# How flux, temperature, depth and dose set the precipitate density of Sn in hot SiO2

## The question

Sn is implanted into a SiO2 film held at 900 K. The ion flux is 10¹³ cm⁻² s⁻¹, the dose is 10¹⁶ cm⁻², and the Sn comes to rest in a layer of thickness 50 nm. One condition is changed at a time:

1. The flux rises fourfold to 4 × 10¹³ cm⁻² s⁻¹, at the same dose.
2. The film temperature rises to 950 K.
3. A higher ion energy spreads the same dose, at the same flux, over a layer of 100 nm.
4. The dose doubles to 2 × 10¹⁶ cm⁻², at the same flux.

In which direction, and by what factor, does the precipitate density change: first when nucleation gives way to growth, then when the beam is switched off?

## The model

The layer starts without Sn and is treated as uniform. It gains single Sn atoms at the volume rate $G=F/w$, where $F$ is the flux and $w$ the layer thickness. No Sn leaves the layer. Single atoms diffuse with diffusivity $D$. Two that meet form a stable, immobile dimer, and every dimer or larger cluster counts as a precipitate. The beam does not dissolve precipitates, and the capture length $a$ is the same for all of them. Capture is taken at its steady diffusion-limited rate.

Around an absorbing sphere of radius $a$, the steady concentration is $c(1-a/r)$, so the sphere captures $4\pi aDc$ atoms per unit time. Define $k=4\pi aD$. For two mobile atoms the relative diffusivity is $2D$, but each pair must be counted once. The two factors cancel, and dimers form at the rate $kc^2$. Each dimer uses two atoms, hence

$$\frac{dc}{dt}=G-2kc^2-kcN,\qquad \frac{dN}{dt}=kc^2 ,$$

with $N$ the precipitate density. Now set

$$t=\frac{\tau}{\sqrt{kG}},\qquad c=u\sqrt{G/k},\qquad N=v\sqrt{G/k}.$$

All parameters drop out:

$$u'=1-2u^2-uv,\qquad v'=u^2,\qquad u(0)=v(0)=0 .$$

## The crossover

Let $t^*$ be the first time after the start at which existing precipitates take up atoms as fast as dimer formation does: $kcN=2kc^2$, or $v=2u$. Its scaled values $\tau^*$ and $v^*$ are pure numbers, which can be bounded without solving the equations.

- **Upper bound on density.** Since $u'\le 1-2u^2$, $u$ stays below $1/\sqrt2$. Therefore $v^*=2u^*<\sqrt2$.
- **Lower bound on density.** At the first crossing, $v-2u$ cannot be decreasing. Its derivative there is $9u^2-2$, so $u^*\ge\sqrt2/3$ and $v^*\ge 2\sqrt2/3$.
- **Lower bound on time.** Since $v'<1/2$, $\tau^*>2v^*\ge 4\sqrt2/3$.
- **Upper bound on time.** Before the crossing $v\le2u$, so $u'\ge1-4u^2$ and $u\ge\tfrac12\tanh2\tau$. Integrating $v'=u^2$ gives $v\ge\tau/4-\tfrac18\tanh 2\tau\ge\tau/4-1/8$. With $v<\sqrt2$ up to the crossing, this yields $\tau^*<4\sqrt2+1/2$. The crossing therefore does occur.

The result is

$$t^*=\frac{\tau^*}{\sqrt{4\pi aDG}},\qquad N^*=v^*\sqrt{\frac{G}{4\pi aD}} .$$

Thus $t^*$ scales as $(aDG)^{-1/2}$ and $N^*$ as $[G/(aD)]^{1/2}$.

## From the crossover to beam-off

Dimer formation continues after the crossover. At late times, balance supply against capture by precipitates: $G\approx kcN$. Then $dN/dt\approx G^2/(kN^2)$, which integrates to the leading law

$$N\approx\left(\frac{3G^2t}{k}\right)^{1/3}.$$

In scaled form, $v\approx(3\tau)^{1/3}$ and $u\approx(3\tau)^{-1/3}$. The omitted terms $2u^2$ and $u'$ then tend to zero, so the balance is consistent.

For a dose $\Phi$ the beam runs for $t_{\rm end}=\Phi/F$. Since $Gt_{\rm end}=\Phi/w$,

$$N_{\rm end}\approx\left(\frac{3G\Phi}{kw}\right)^{1/3}=\left(\frac{3F\Phi}{4\pi aDw^2}\right)^{1/3}.$$

The crossover density and the beam-off density therefore respond with different exponents.

## Prediction by reasoning

Combining the two crossover formulas gives $N^*=(v^*/\tau^*)\,Gt^*$: the crossover density is a fixed fraction of the Sn delivered up to that time.

**1. Higher flux: more precipitates.** Four times the supply halves $t^*$, so twice as much Sn arrives before the crossover and $N^*$ doubles. At fixed dose, the beam-off density rises by the smaller factor $4^{1/3}$.

**2. Higher temperature: fewer precipitates.** With a diffusivity that increases with temperature, heating shortens $t^*$ while the supply rate stays the same. Less Sn arrives before the crossover, so $N^*$ falls. The beam-off density also falls, but with the weaker exponent $-1/3$ in $D$.

**3. Thicker layer: fewer precipitates per volume, more per area.** Doubling $w$ halves $G$, so $N^*$ falls by a factor $\sqrt2$. The number per wafer area is $N^*w$, which rises by $\sqrt2$. At beam-off, the volume density falls by a factor $2^{2/3}$ and the areal density rises by $2^{1/3}$.

**4. Higher dose: no change at the crossover.** Neither $t^*$ nor $N^*$ contains the dose. The longer implant allows further nucleation, so the beam-off density rises by $2^{1/3}$.

## Prediction by calculation

The model uses an assumed capture length of 0.5 nm and an assumed diffusivity of 10⁻¹⁴ cm² s⁻¹ at 900 K. The diffusivity is assumed to follow an Arrhenius law with an assumed activation energy of 1.5 eV. The capture length is held fixed as temperature changes. The numerical results belong to this model.

For the starting condition, $G$ is 2.00 × 10¹⁸ cm⁻³ s⁻¹ and $k$ is 6.28 × 10⁻²¹ cm³ s⁻¹. The bounds then give:

- a crossover time between 16.8 s and 54.9 s;
- a crossover density between 1.68 × 10¹⁹ cm⁻³ and 2.52 × 10¹⁹ cm⁻³.

The beam runs for 1000 s. The late law gives a beam-off density of 1.24 × 10²⁰ cm⁻³, or 16.1 implanted Sn atoms per precipitate.

Heating multiplies $D$ by

$$\exp\left[\frac{E_a}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right],$$

where $E_a$ is the activation energy, $k_B$ the Boltzmann constant, and $T_1$ and $T_2$ the initial and raised temperatures. This factor is 2.77. Inserting each changed condition gives the following ratios to the starting condition:

| Change | $t^*$ | $N^*$ | $N_{\rm end}$ | Implanted atoms per precipitate |
|---|---:|---:|---:|---:|
| 1. Flux × 4 | 0.500 | 2 | 1.59 | 0.630 |
| 2. Higher temperature | 0.601 | 0.601 | 0.712 | 1.40 |
| 3. Thickness × 2 | 1.41 | 0.707 | 0.630 | 0.794 |
| 4. Dose × 2 | 1 | 1 | 1.26 | 1.59 |

The $t^*$ and $N^*$ ratios follow from the rate equations without further approximation, because $\tau^*$ and $v^*$ cancel. The last two columns use the leading late law. In all cases the beam runs past the upper bound on $t^*$. The scaled run time is shortest for change 1; there, the omitted dimer term $2u^2$, evaluated on the late solution, is a fraction 0.0656 of the supply at beam-off.

The crossover density falls more steeply than the beam-off density as the film temperature rises, with each plotted relative to its value at 900 K. The flux is held at 10¹³ cm⁻² s⁻¹, the dose at 10¹⁶ cm⁻² and the layer thickness at 50 nm; the beam-off curve uses the leading late law.

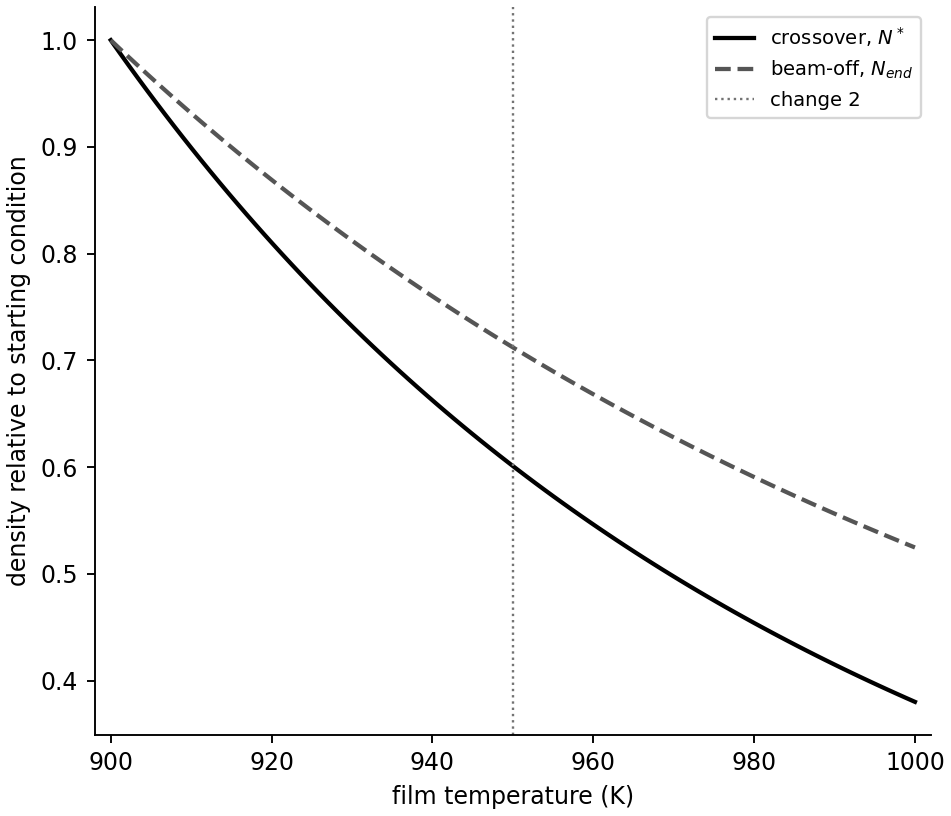

## Answer for process control

Raising the flux at fixed dose gives more and smaller precipitates, measured by implanted atoms per precipitate. Raising the temperature gives fewer and larger ones. To hold $N^*$ constant while heating, $G$ must rise in proportion to $D$: at fixed layer thickness, the temperature step in change 2 requires a flux of 2.77 × 10¹³ cm⁻² s⁻¹. The same adjustment also holds $N_{\rm end}$ constant at fixed dose, because both densities depend on flux and diffusivity through the ratio $F/D$.